Atomic origin of the Rashba parameter: three p orbitals per site

A band has the Rashba parameter α if the spin-dependent part of its Hamiltonian near k = 0 is

H_R = α(σ_x k_y − σ_y k_x),   (1)

where σ are the Pauli matrices of its two states. The band is then split by 2|α|k. We obtain α from a model with one atom per cell, first in second order and then in closed form.

The model

Take independent electrons on a square lattice of spacing a in the xy-plane, with orbitals p_x, p_y and p_z on each site. The p_z level lies at zero and the other two at −Δ, with Δ > 0. The atomic spin-orbit coupling is ξ L·S with ξ > 0. Both L and S = σ/2 are in units of ħ, and ⟨y|L_x|z⟩ = ⟨z|L_y|x⟩ = ⟨x|L_z|y⟩ = −i.

Nearest neighbours along a unit vector n are joined by the real hopping

⟨z, R|H|j, R + an⟩ = γ n_j,   j = x, y.

The reflection z → −z reverses p_z and leaves p_x and p_y unchanged, so a layer with this symmetry has γ = 0. A substrate on one side removes the symmetry, and we take γ > 0. Bloch sums with phases exp(ik·R) give ⟨z|H|j⟩ = 2iγ sin(k_j a). Hence

H(k) = −Δ L_z² + ξ L·S + 2γ[L_x sin(k_y a) − L_y sin(k_x a)].   (2)

The last term ties the orbital moment to k, and ξ L·S ties the spin to the orbital moment.

Second order: the general statement

Let ξ and γ be small compared with Δ. The last two terms of (2) have the form b·L, with

b_x = ξσ_x/2 + 2γ sin(k_y a),   b_y = ξσ_y/2 − 2γ sin(k_x a).

Since L_x|z⟩ = −i|y⟩, L_y|z⟩ = i|x⟩ and L_z|z⟩ = 0, second-order perturbation theory gives the p_z band the Hamiltonian (b_x² + b_y²)/Δ. Its spin-dependent part is the cross term

(2γξ/Δ)[σ_x sin(k_y a) − σ_y sin(k_x a)].

For ka ≪ 1 this is (1), with

α₂ = 2aγξ/Δ.   (3)

Closed form: a 3 × 3 problem

Put k along x and label spins by the eigenvalue s = ±1 of σ_y. In the basis |z, s⟩, is|x, s⟩, s|y, −s⟩, the matrix (2) separates into two blocks, one for each s:

[ 0      u       ξ/2  ]
[ u      −Δ      −ξ/2 ]
[ ξ/2    −ξ/2    −Δ   ]

Here u = ξ/2 − 2sγ sin(ka).

At k = 0 the vector (0, 1, −1)/√2 is an eigenvector with energy −Δ + ξ/2. The vector (0, 1, 1)/√2 has the diagonal energy −Δ − ξ/2 and couples to (1, 0, 0) with strength ξ/√2. This pair gives

ε± = (−Δ − ξ/2 ± W)/2,   W = √(Δ² + Δξ + 9ξ²/4).

The level ε₊ becomes p_z as ξ → 0. Its eigenvector is (cos θ, sin θ/√2, sin θ/√2), with sin 2θ = √2 ξ/W and 0 < θ < π/4.

To first order in k, u changes by δu = −2sγka. The level shifts by δu times twice the product of the first two components:

δε = δu sin 2θ/√2 = −s(2aγξ/W)k.

To this order (2) is unchanged by a joint rotation of k, L and S about z, so the splitting is the same in every direction. Therefore

α = 2aγξ/√(Δ² + Δξ + 9ξ²/4).   (4)

Equation (4) holds for any ratio ξ/Δ. The splitting is 2αk provided that ka ≪ 1 and that 2γka is small compared with the distance (W + Δ − 3ξ/2)/2 to the next level. This distance is positive, because W² − (Δ − 3ξ/2)² = 4Δξ.

Comparison with the general statement

Expanding (4) gives α = α₂[1 − ξ/(2Δ) + …], so (3) is its leading term. Since W > Δ, (3) overestimates α, by the factor W/Δ. For ξ/Δ → ∞, (3) grows without bound, whereas (4) tends to 4aγ/3.

The plot below shows (3) and (4) against ξ for the assumed values a = 3.5 Å, γ = 0.1 eV and Δ = 2 eV. The two agree for ξ ≪ Δ, but (4) then bends away from the straight line and rises slowly towards 4aγ/3 = 0.467 eV Å. The points, which fall on (4), are the splitting of the top two eigenvalues of (2) at k = 0.01 Å⁻¹, divided by 2k.

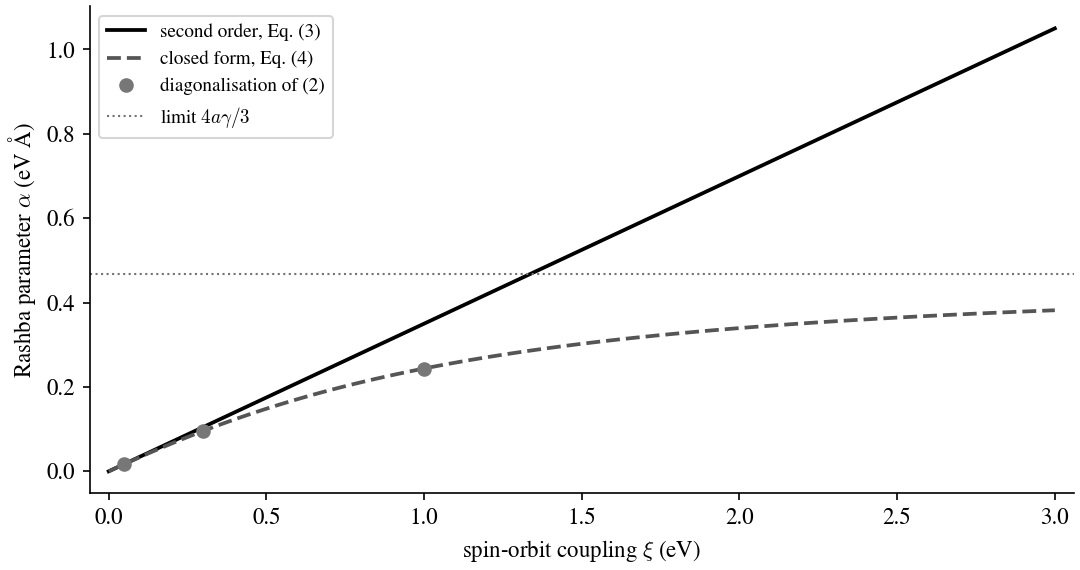

Nearest-neighbour hopping between like orbitals adds spin-independent terms in cos(k_x a) and cos(k_y a). These shift the levels at k = 0 and otherwise enter at order k². Equations (3) and (4) therefore still hold if Δ is the separation at k = 0.

For Z neighbours at equal angles, with Z = 4 or 6, the sum of n_i n_j over the neighbours is (Z/2)δ_ij. The hopping element becomes i(Z/2)γak_j at small k. On a triangular lattice the factor 2 in (3) and (4) is thus replaced by 3.

Numbers for a model of Pb on Si(111)

We assume a = 3.5 Å, γ = 0.1 eV, Δ = 2 eV and the three values of ξ below. The substrate enters through γ and Δ, and all results belong to the model. The table gives α in eV Å for the square lattice. Its last column is the splitting of the top two eigenvalues of (2) at k = 0.01 Å⁻¹, divided by 2k.

ξ (eV)  |  Eq. (3)  |  Eq. (4)  |  diagonalisation
0.05  |  0.0175  |  0.0173  |  0.0173
0.3  |  0.105  |  0.0958  |  0.0958
1  |  0.350  |  0.244  |  0.244

For the Pb monolayer we assume a triangular lattice and ξ = 1 eV. Then α = 3aγξ/W = 0.366 eV Å, and second order overestimates this by 44%.

A free electron of mass m in the potential energy V = eEz has the Pauli spin-orbit term ħσ·(∇V × p)/(4m²c²). With p = ħk this has the form (1), with a coefficient of magnitude

α₀ = eħ²E/(4m²c²).

To set E, let V rise by the work function of polycrystalline Pb, 4.25 eV (compiled value, Tran 2019), over an assumed distance of 2 Å. This gives E = 2.12 V/Å and α₀ = 7.92 × 10⁻⁶ eV Å. The tight-binding value for the model monolayer is 4.6 × 10⁴ times larger, a difference of more than four orders of magnitude.